\section*{From Peierls barrier to kink energy and Peierls stress}

A dislocation line runs along $x$ and glides along $y$. Its rest positions, the Peierls valleys, lie at $y=0,\pm h,\pm 2h,\dots$ The model is a classical elastic line with one coordinate $y(x)$ and two energies:
\begin{itemize}
\item a line tension $\Gamma$ (energy per length), taken as independent of the line's direction;
\item a Peierls energy per length, $W(y)=W_P\sin^2(\pi y/h)$, measured from the valley floor.
\end{itemize}
For small slopes, $|y'|\ll 1$ with $y'=dy/dx$, the extra length of an element $dx$ is $\tfrac12 y'^2dx$. The energy above that of a straight line in a valley is then
\begin{equation}
E[y]=\int_{-\infty}^{\infty}\left[\frac{\Gamma}{2}\,y'^2+W_P\sin^2\frac{\pi y}{h}\right]dx .
\label{eq:energy}
\end{equation}
The resolved shear stress $\tau$ acts in the glide plane along the Burgers vector, whose length is $b$. It is counted positive when its force per length, $\tau b$, points along $+y$.

\subsection*{Problem 1: The stress that removes the valleys}

A straight line at zero temperature is loaded slowly from $\tau=0$. Find the stress $\tau_P$ at which its stable rest position disappears. Take $W_P$ as independent of stress.

\paragraph{Solution.}
The load adds $-\tau b y$ to the energy per length, so equilibrium requires
\begin{equation}
\tau b=\frac{dW}{dy}=\frac{\pi W_P}{h}\sin\frac{2\pi y}{h}.
\label{eq:balance}
\end{equation}
The right-hand side is largest at $y=h/4$, where the sine equals 1. Hence
\begin{equation}
\tau_P=\frac{\pi W_P}{b\,h}.
\label{eq:peierls}
\end{equation}
For $0\le\tau<\tau_P$ the line rests at
\begin{equation}
y_s=\frac{h}{2\pi}\arcsin\frac{\tau}{\tau_P}.
\label{eq:rest}
\end{equation}
This position is stable, because $W''(y_s)=(2\pi^2W_P/h^2)\cos(2\pi y_s/h)>0$. At $\tau_P$ it merges with the unstable solution $h/2-y_s$. Above $\tau_P$ the net force is positive at every $y$, and the line is driven forward.

The energy per length under load, $W(y)-\tau b y$, is plotted in units of $W_P$ against $y/h$ for a straight line at $\tau=0$, $\tau_P/2$ and $\tau_P$, with $W_P$ held fixed. At half the Peierls stress the minimum has moved forward and a lower barrier still holds the line. At $\tau_P$ the minimum and the maximum have merged into a level inflection at $y=h/4$, and no barrier remains.

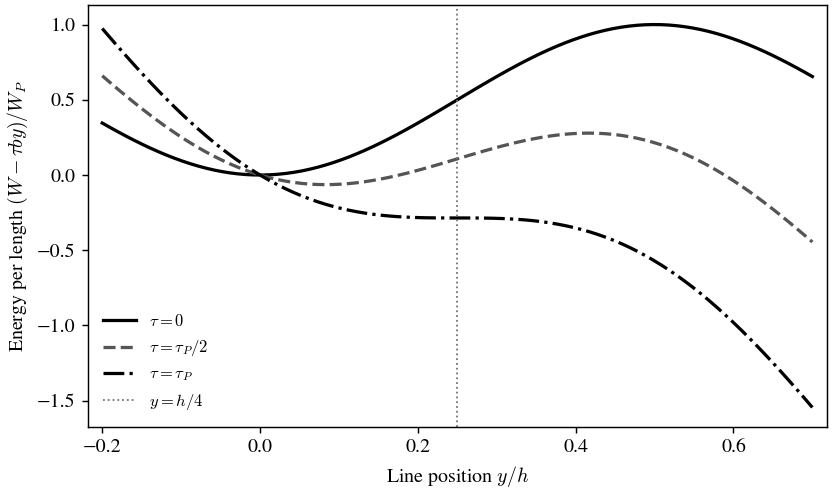

\subsection*{Problem 2: The least energy of a kink}

At $\tau=0$ a single kink joins two neighbouring valleys: $y\to0$ for $x\to-\infty$ and $y\to h$ for $x\to+\infty$. Find a lower bound for its energy without solving for its shape.

\paragraph{Solution.}
Complete the square in Eq.~\eqref{eq:energy}:
\begin{equation}
E[y]=\int_{-\infty}^{\infty}\frac12\left(\sqrt{\Gamma}\,y'-\sqrt{2W_P}\,\sin\frac{\pi y}{h}\right)^2dx
+\sqrt{2\Gamma W_P}\int_{0}^{h}\sin\frac{\pi y}{h}\,dy .
\label{eq:square}
\end{equation}
The cross term of the square cancels the second integral, in which $y'dx$ has become $dy$. That second integral depends on the end points alone and equals $2h/\pi$. The first integral cannot be negative, so $E[y]\ge E_k$ with
\begin{equation}
E_k=\frac{2h}{\pi}\sqrt{2\Gamma W_P}.
\label{eq:kink}
\end{equation}

\subsection*{Problem 3: The shape that reaches the bound}

Show that a kink with energy $E_k$ exists. Find its width parameter and its steepest slope.

\paragraph{Solution.}
The bound is reached when the bracket in Eq.~\eqref{eq:square} vanishes everywhere:
\begin{equation}
y'=\sqrt{\frac{2W_P}{\Gamma}}\,\sin\frac{\pi y}{h}.
\label{eq:slope}
\end{equation}
Separate the variables and put the centre, $y=h/2$, at $x=0$. Since $\int dy/\sin(\pi y/h)=(h/\pi)\ln\tan(\pi y/2h)$, the result is
\begin{equation}
y(x)=\frac{2h}{\pi}\arctan e^{x/w},\qquad
w=\frac{h}{\pi}\sqrt{\frac{\Gamma}{2W_P}}.
\label{eq:profile}
\end{equation}
This shape has the required end points, so $E_k$ is the minimum and thus the single-kink energy. The steepest slope occurs at the centre:
\begin{equation}
m=\sqrt{\frac{2W_P}{\Gamma}}.
\label{eq:steepest}
\end{equation}
The small-slope premise therefore means $2W_P\ll\Gamma$.

\subsection*{Problem 4: What the small-slope step leaves out}

Keep the full arc length and charge $W$ per arc length:
\begin{equation}
E_{\rm arc}[y]=\int_{-\infty}^{\infty}\left[(\Gamma+W)\sqrt{1+y'^2}-\Gamma\right]dx .
\label{eq:arc}
\end{equation}
Find the kink energy $E_{\rm full}$ in this extended model.

\paragraph{Solution.}
The integrand has no explicit $x$, so a stationary shape conserves $(\Gamma+W)/\sqrt{1+y'^2}-\Gamma$. Far from the kink $W$ and $y'$ vanish, which sets the constant to zero. Then $\sqrt{1+y'^2}=(\Gamma+W)/\Gamma$ and $y'=\sqrt{2\Gamma W+W^2}/\Gamma$. Changing the variable from $x$ to $y$ gives
\begin{equation}
E_{\rm full}=\int_0^h\sqrt{2\Gamma W+W^2}\,dy .
\label{eq:full}
\end{equation}
Set $\varepsilon=W_P/(2\Gamma)$ and $u=\cos(\pi y/h)$. The integral becomes
\begin{equation}
\frac{E_{\rm full}}{E_k}=\frac12\int_{-1}^{1}\sqrt{1+\varepsilon-\varepsilon u^2}\,du
=\frac12\left[1+\frac{1+\varepsilon}{\sqrt{\varepsilon}}\arctan\sqrt{\varepsilon}\right].
\label{eq:ratio}
\end{equation}
To first order in $\varepsilon$ the ratio is $1+\varepsilon/3$.

\subsection*{Problem 5: Geometry and stiffness for a shuffle screw}

A screw dislocation in silicon lies along $[1\bar10]$ and glides on $(111)$. It belongs to the shuffle set, so its glide plane passes between the more widely spaced $(111)$ atomic planes. It is undissociated: its Burgers vector is the full lattice vector $\tfrac a2[1\bar10]$, where $a$ is the cubic lattice parameter. Find $b$, $h$ and the shear modulus $G$ for simple shear on $(111)$ along $[1\bar10]$. Assume one Peierls valley per lattice row.

\paragraph{Solution.}
The Burgers vector has length $b=a/\sqrt2$. The lattice vectors $\tfrac a2[1\bar10]$ and $\tfrac a2[01\bar1]$ span a triangular net of edge $b$ in the glide plane. Its rows along the line are spaced by
\begin{equation}
h=\frac{\sqrt3}{2}\,b .
\label{eq:spacing}
\end{equation}

For the modulus, let $\gamma$ be the shear, $\mathbf n=(1,1,1)/\sqrt3$ the plane normal and $\mathbf s=(1,-1,0)/\sqrt2$ the shear direction. The tensor strain is $\epsilon_{ij}=\tfrac{\gamma}{2}(n_is_j+s_in_j)$, with components
\begin{equation}
\epsilon_{11}=-\epsilon_{22}=\frac{\gamma}{\sqrt6},\qquad
\epsilon_{13}=-\epsilon_{23}=\frac{\gamma}{2\sqrt6},\qquad
\epsilon_{33}=\epsilon_{12}=0 .
\end{equation}
The elastic energy density of a cubic crystal is
\begin{equation}
U=\frac{C_{11}}2\sum_i\epsilon_{ii}^2
+C_{12}(\epsilon_{11}\epsilon_{22}+\epsilon_{22}\epsilon_{33}+\epsilon_{33}\epsilon_{11})
+2C_{44}(\epsilon_{12}^2+\epsilon_{23}^2+\epsilon_{13}^2).
\end{equation}
Inserting the strain gives $U=\gamma^2(C_{11}-C_{12}+C_{44})/6$. Comparison with $U=\tfrac12G\gamma^2$ yields
\begin{equation}
G=\frac{C_{11}-C_{12}+C_{44}}{3}.
\label{eq:modulus}
\end{equation}

\subsection*{Problem 6: Numbers for the silicon model}

Use the compiled elastic constants $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa (Oses 2018, temperature not stated). The remaining parameters are assumed:
\begin{itemize}
\item lattice parameter $a=$ 0.54 nm;
\item Peierls energy $W_P=$ 1 eV/nm;
\item line tension $\Gamma=\kappa Gb^2$ with $\kappa=$ 0.5.
\end{itemize}
Find $\tau_P$ and $E_k$. Then find how far a given resolved thermal stress of 10 MPa shifts the straight line when thermal activation is left out.

\paragraph{Solution.}
Problem 5 gives $b=$ 0.382 nm, $h=$ 0.331 nm and $G=$ 60.4 GPa. The line tension is $\Gamma=$ 27.5 eV/nm. Equations~\eqref{eq:peierls}, \eqref{eq:kink}, \eqref{eq:profile} and \eqref{eq:steepest} then give:

\begin{center}
\begin{tabular}{ll}
\hline
Quantity & Model value\\
\hline
Peierls stress $\tau_P$ & 3.99 GPa\\
Single-kink energy $E_k$ & 1.56 eV\\
Width parameter $w$ & 0.390 nm\\
Steepest slope $m$ & 0.270\\
\hline
\end{tabular}
\end{center}

Equation~\eqref{eq:ratio} puts the kink energy with full arc length 0.60\,\% above $E_k$.

The two results can be checked against each other. Eliminating $W_P$ from Eqs.~\eqref{eq:peierls} and \eqref{eq:kink}, then inserting $h=\sqrt3\,b/2$ and $\Gamma=\kappa Gb^2$, gives
\begin{equation}
E_k=b^3\sqrt{\frac{3\sqrt3\,\kappa\,G\,\tau_P}{\pi^3}} .
\label{eq:link}
\end{equation}
With the tabulated $\tau_P$ this returns 1.56 eV.

The given thermal stress is below $\tau_P$. By Eq.~\eqref{eq:rest} it shifts the straight line by $y_s/h=$ 4.0 × 10⁻⁴, and the line stays in its valley.

These values belong to the model, since they rest on the assumed $a$, $W_P$ and $\kappa$. At fixed $\Gamma$, $b$ and $h$, doubling $W_P$ doubles $\tau_P$ and multiplies $E_k$ by $\sqrt2$.